\section{Exponential slowing of heavy ions in a cold hydrogen buffer gas}

\subsection{Result and conventions}

An ion of mass $M$ and initial kinetic energy $E_0$ moves through a gas of molecules of mass $m<M$ and number density $n$. The molecules are at rest before they are struck. Each collision is elastic, its total cross-section $s$ does not depend on energy, and the scattering is isotropic in the centre-of-mass frame. The energy averaged over many such ions is then
\begin{equation}
\langle E\rangle(x)=E_0\exp\!\left[-\frac{2mM}{(m+M)^2}\,n s x\right].
\label{eq:result}
\end{equation}

Here $x$ is the path length, the sum of the lengths of all straight segments between collisions. The straight distance from the starting point is at most $x$. All energies are kinetic energies in the laboratory frame, and the motion is non-relativistic. Three abbreviations are used throughout:
\begin{equation}
q=\frac{2mM}{(m+M)^2},\qquad \Lambda=2q=\frac{4mM}{(m+M)^2},\qquad \ell=\frac{1}{nsq}.
\label{eq:abbr}
\end{equation}
The derivations show that $q$ is the mean fraction of its energy that an ion loses in one collision, and that $\Lambda$ is the largest fraction. The length $\ell$ is the path over which the mean energy falls by a factor $e$.

\subsection{Numbers for Gd ions in D$_2$}

Take Gd ions of 2 keV in D$_2$ at a pressure of 100 Pa. The masses are $M=$ 157.25 amu and $m=$ 4.028 amu. The gas temperature is assumed to be 300 K, and the cross-section is assumed to be 0.1 nm$^2$. The temperature serves to fix the density through the ideal gas law, $n=p/(k_{\mathrm B}T)$; the thermal motion of the molecules is left out of the collisions. The lengths and energies below therefore belong to this model.

\begin{center}
\begin{tabular}{ll}
\hline
Quantity & Value \\
\hline
Density $n$ & 2.41 × 10²² m$^{-3}$ \\
Mean free path $1/(ns)$ & 0.414 mm \\
Mean fractional loss $q$ & 0.0487 \\
Largest fractional loss $\Lambda$ & 0.0974 \\
Decay length $\ell$ & 8.50 mm \\
Mean number of collisions in one $\ell$, $1/q$ & 20.5 \\
Mean energy after a path of 20 mm & 190 eV \\
Path to a mean energy of 100 eV & 25.5 mm \\
\hline
\end{tabular}
\end{center}

The last row follows from solving Eq.~(\ref{eq:result}) for the path, $x=\ell\ln(E_0/\langle E\rangle)$. At fixed temperature and cross-section, $\ell$ is inversely proportional to the pressure, so doubling the pressure halves every path in the table.

\subsection{Route 1: centre-of-mass vectors and counting of collisions}

This route finds the mean energy after a fixed number of collisions, and then averages over that number.

\paragraph{One collision.} Let the ion arrive with velocity $\mathbf v$. The centre of mass moves with
\begin{equation}
\mathbf V=\frac{M}{m+M}\,\mathbf v ,
\end{equation}
and the ion's velocity relative to it is
\begin{equation}
\mathbf v-\mathbf V=\frac{m}{m+M}\,\mathbf v .
\end{equation}
In the centre-of-mass frame the two momenta are equal and opposite, before and after the collision. Conservation of kinetic energy then leaves each particle's speed in that frame unchanged. The collision merely turns the ion's relative velocity into a new direction, given by a unit vector $\mathbf e$. Back in the laboratory frame, the ion leaves with
\begin{equation}
\mathbf v'=\frac{M\mathbf v+m v\,\mathbf e}{m+M}.
\label{eq:vprime}
\end{equation}

Let $\chi$ be the angle between $\mathbf e$ and $\mathbf v$. Squaring Eq.~(\ref{eq:vprime}) gives the ratio of the energies after and before the collision:
\begin{equation}
\frac{E'}{E}=\frac{v'^2}{v^2}=\frac{M^2+m^2+2mM\cos\chi}{(m+M)^2}.
\label{eq:ratio}
\end{equation}
For isotropic scattering, $\cos\chi$ is uniformly distributed between $-1$ and $1$, so its mean is zero. The mean ratio is
\begin{equation}
r=\left\langle\frac{E'}{E}\right\rangle=\frac{M^2+m^2}{(m+M)^2}=1-\frac{2mM}{(m+M)^2}=1-q .
\label{eq:r}
\end{equation}

Equation~(\ref{eq:vprime}) also bounds the deflection. The tip of $\mathbf v'$ lies on a sphere of radius $mv/(m+M)$, whose centre is a distance $Mv/(m+M)$ from the origin. The line from the origin that makes the largest angle with $\mathbf v$ is tangent to this sphere, so the largest deflection $\theta_{\max}$ in one collision obeys $\sin\theta_{\max}=m/M$. For Gd on D$_2$ this gives 1.47 degrees. Successive deflections can accumulate, which is why $x$ is defined along the path.

\paragraph{A fixed number of collisions.} Let $E_k$ be the energy after $k$ collisions. The mean ratio $r$ contains neither the ion's energy nor its direction. Whatever the value of $E_{k-1}$, the mean of $E_k$ is thus $rE_{k-1}$. Averaging over $E_{k-1}$ as well and repeating the step gives
\begin{equation}
\langle E_k\rangle=r\langle E_{k-1}\rangle=\dots=r^kE_0 .
\label{eq:ek}
\end{equation}

\paragraph{The number of collisions.} Since the molecules are at rest, the relative speed equals the ion's speed $v$. The collision rate is $nsv$ in time, and with $dx=v\,dt$ the collision probability in $dx$ is $ns\,dx$. It does not depend on the energy. The probability $P_k(x)$ of $k$ collisions in the path $x$ therefore obeys
\begin{equation}
\frac{dP_k}{dx}=ns\,(P_{k-1}-P_k),\qquad P_{-1}=0,\qquad P_k(0)=\delta_{k0}.
\end{equation}
Its solution is the Poisson distribution
\begin{equation}
P_k(x)=e^{-nsx}\,\frac{(nsx)^k}{k!},
\label{eq:poisson}
\end{equation}
as substitution confirms: differentiating the power yields $ns\,P_{k-1}$, and differentiating the exponential yields $-ns\,P_k$.

\paragraph{The average.} The collision probability is the same at every energy, so knowing $k$ gives no information about the scattering angles. Equation~(\ref{eq:ek}) hence holds among the ions that have made exactly $k$ collisions in the path $x$. Weighting it with Eq.~(\ref{eq:poisson}) and summing the exponential series gives
\begin{equation}
\langle E\rangle(x)=E_0e^{-nsx}\sum_{k=0}^{\infty}\frac{(nsx\,r)^k}{k!}
=E_0e^{-nsx(1-r)} .
\end{equation}
With $1-r=q$ from Eq.~(\ref{eq:r}), this is Eq.~(\ref{eq:result}).

The order of averaging matters. Inserting the mean number of collisions into $r^k$ would give $E_0r^{nsx}=E_0e^{nsx\ln r}$. Because $\ln r<-(1-r)$ for $0<r<1$, that expression is too small for every $x>0$. After 20 mm in the model gas it is 0.943 times the correct mean.

\subsection{Route 2: impulses and a balance equation for the energy spectrum}

This route stays in the laboratory frame for the energy transfer. It then follows the whole energy distribution and takes its first moment.

\paragraph{A mechanical model with the required scattering law.} Replace the ion and the molecule by smooth hard spheres whose centres are a distance $d$ apart at contact. Let $\mathbf u$ be the unit vector from the ion's centre to the molecule's centre at contact, and let $\psi$ be the angle between $\mathbf u$ and $\mathbf v$. The impact parameter is $b=d\sin\psi$, and the total cross-section is $s=\pi d^2$.

Smooth spheres exchange an impulse $J$ along $\mathbf u$. The ion leaves with $\mathbf v-J\mathbf u/M$, and the molecule leaves with $J\mathbf u/m$. Conservation of kinetic energy requires
\begin{equation}
0=-Jv\cos\psi+\frac{J^2}{2}\left(\frac1M+\frac1m\right),
\end{equation}
whose non-zero solution is
\begin{equation}
J=\frac{2mM}{m+M}\,v\cos\psi .
\label{eq:J}
\end{equation}

The relative velocity after the collision is $\mathbf v-J\mathbf u(1/M+1/m)=\mathbf v-2v\cos\psi\,\mathbf u$. Its scalar product with $\mathbf v$, divided by $v^2$, is $1-2\cos^2\psi$. This equals $\cos\chi$ with $\chi=\pi-2\psi$, so that $b=d\cos(\chi/2)$. The differential cross-section is
\begin{equation}
\frac{d\sigma}{d\Omega}=\frac{b}{\sin\chi}\left|\frac{db}{d\chi}\right|
=\frac{d^2\cos(\chi/2)\sin(\chi/2)}{2\sin\chi}=\frac{d^2}{4}=\frac{s}{4\pi}.
\end{equation}
The spheres thus scatter isotropically in the centre-of-mass frame. For given masses and energy, the energy transfer in an elastic collision is fixed by $\chi$. Every isotropic law with the same $s$ consequently gives the same distribution of energy transfers as the spheres.

\paragraph{The distribution of energy transfers.} The molecule receives the energy
\begin{equation}
\varepsilon=\frac{J^2}{2m}=\frac{4mM}{(m+M)^2}\,E\cos^2\psi=\Lambda E\left(1-\frac{b^2}{d^2}\right),
\label{eq:transfer}
\end{equation}
where $E=Mv^2/2$. It ranges from zero for a grazing collision to $\Lambda E$ for a central one. The area of the ring between $b$ and $b+db$ is $\pi\,d(b^2)$, and Eq.~(\ref{eq:transfer}) gives $|d\varepsilon|=\Lambda E\,d(b^2)/d^2$. Therefore
\begin{equation}
\frac{d\sigma}{d\varepsilon}=\frac{\pi d^2}{\Lambda E}=\frac{s}{\Lambda E},\qquad 0<\varepsilon<\Lambda E .
\label{eq:kernel}
\end{equation}
All allowed transfers are equally probable.

\paragraph{The balance equation.} Let $F(E,x)\,dE$ be the fraction of ions with energy between $E$ and $E+dE$ after the path $x$, with $F(E,0)=\delta(E-E_0)$. Collisions remove ions from this interval, and bring in ions that had a higher energy $E'$. By Eq.~(\ref{eq:kernel}), an ion of energy $E'$ can reach $E$ if $(1-\Lambda)E'<E<E'$. The balance is
\begin{equation}
\frac{\partial F(E,x)}{\partial x}=-ns\,F(E,x)+ns\int_{E}^{E/(1-\Lambda)}\frac{F(E',x)}{\Lambda E'}\,dE' .
\label{eq:balance}
\end{equation}

\paragraph{The first moment.} Multiply Eq.~(\ref{eq:balance}) by $E$ and integrate over all energies. In the gain term the integrand is non-negative, so the order of integration may be exchanged. The inner integral is
\begin{equation}
\frac{1}{\Lambda E'}\int_{(1-\Lambda)E'}^{E'}E\,dE
=\frac{E'}{2\Lambda}\left[1-(1-\Lambda)^2\right]=E'\left(1-\frac{\Lambda}{2}\right).
\end{equation}
The gain term contributes $ns(1-\Lambda/2)\langle E\rangle$ and the loss term $-ns\langle E\rangle$. Their sum is
\begin{equation}
\frac{d\langle E\rangle}{dx}=-\frac{\Lambda}{2}\,ns\,\langle E\rangle .
\label{eq:ode}
\end{equation}
With $\langle E\rangle(0)=E_0$ and $\Lambda/2=2mM/(m+M)^2$, the solution is Eq.~(\ref{eq:result}).

\paragraph{The spread about the mean.} The same balance equation yields the second moment. Multiplication by $E^2$ leads to the inner integral
\begin{equation}
\frac{1}{\Lambda E'}\int_{(1-\Lambda)E'}^{E'}E^2\,dE=E'^2\left(1-\Lambda+\frac{\Lambda^2}{3}\right),
\end{equation}
and hence to $\langle E^2\rangle=E_0^2\exp[-nsx(\Lambda-\Lambda^2/3)]$. Dividing by the square of the mean gives the relative variance
\begin{equation}
\frac{\langle E^2\rangle-\langle E\rangle^2}{\langle E\rangle^2}=\exp\!\left(\frac{\Lambda^2}{3}\,nsx\right)-1 .
\label{eq:spread}
\end{equation}
It grows with $x$: the ions slow down together on average, while their energies spread relative to the mean. After 20 mm in the model gas, the standard deviation is 0.406 times the mean energy.

The mean energy is compared here with the energies one standard deviation above and below it, along the path of Gd ions that start with 2 keV in D$_2$ at 100 Pa and 300 K, with a cross-section of 0.1 nm$^2$. On the logarithmic energy scale the mean falls along a straight line, while the two outer curves start from the same point and move steadily apart.

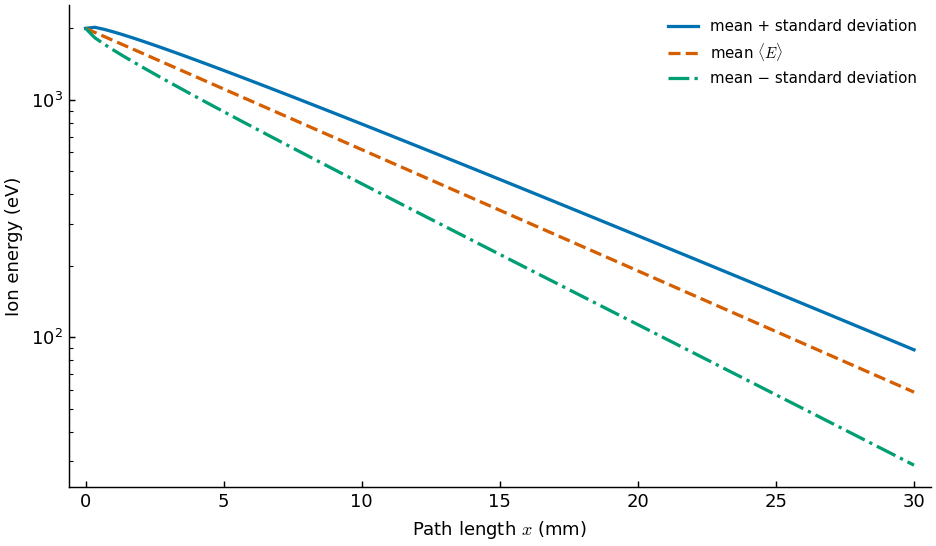

\subsection{What each route assumes}

\paragraph{Both routes.}
\begin{itemize}
\item The gas is uniform, and its molecules are at rest before each collision. This makes the collision probability per path length equal to $ns$, and it excludes any energy gain from the gas.
\item The ion meets one molecule at a time, at uncorrelated positions. The molecule acts as a single mass $m$ without internal excitation.
\item No field does work on the ion between collisions, and no ion is removed from the average.
\item The cross-section $s$ is independent of energy.
\end{itemize}

\paragraph{Route 1.} The angular distribution enters the mean energy through $\langle\cos\chi\rangle=0$. Full isotropy satisfies this condition, but any other energy-independent distribution with zero mean cosine gives the same Eq.~(\ref{eq:r}) and the same final result. The constant cross-section enters through the Poisson distribution and its independence of the scattering angles. If $s$ varied with energy, a large loss in one collision would change the probability of the next, and the two averages could no longer be taken separately.

\paragraph{Route 2.} Full isotropy is used, because it makes the distribution of transfers in Eq.~(\ref{eq:kernel}) uniform. The hard spheres are a means of calculating this distribution and add no further condition on the ion or the molecule. The constant cross-section enters when the moment equation is closed. With an energy-dependent $s(E)$, the same steps give
\begin{equation}
\frac{d\langle E\rangle}{dx}=-\frac{\Lambda}{2}\,n\,\langle s(E)\,E\rangle ,
\end{equation}
which reduces to Eq.~(\ref{eq:ode}) when $s$ is constant. The spread in Eq.~(\ref{eq:spread}) also needs $\langle\cos^2\chi\rangle=1/3$, which full isotropy supplies: the square of Eq.~(\ref{eq:ratio}) contains $\cos^2\chi$, whose mean is not fixed by $\langle\cos\chi\rangle=0$.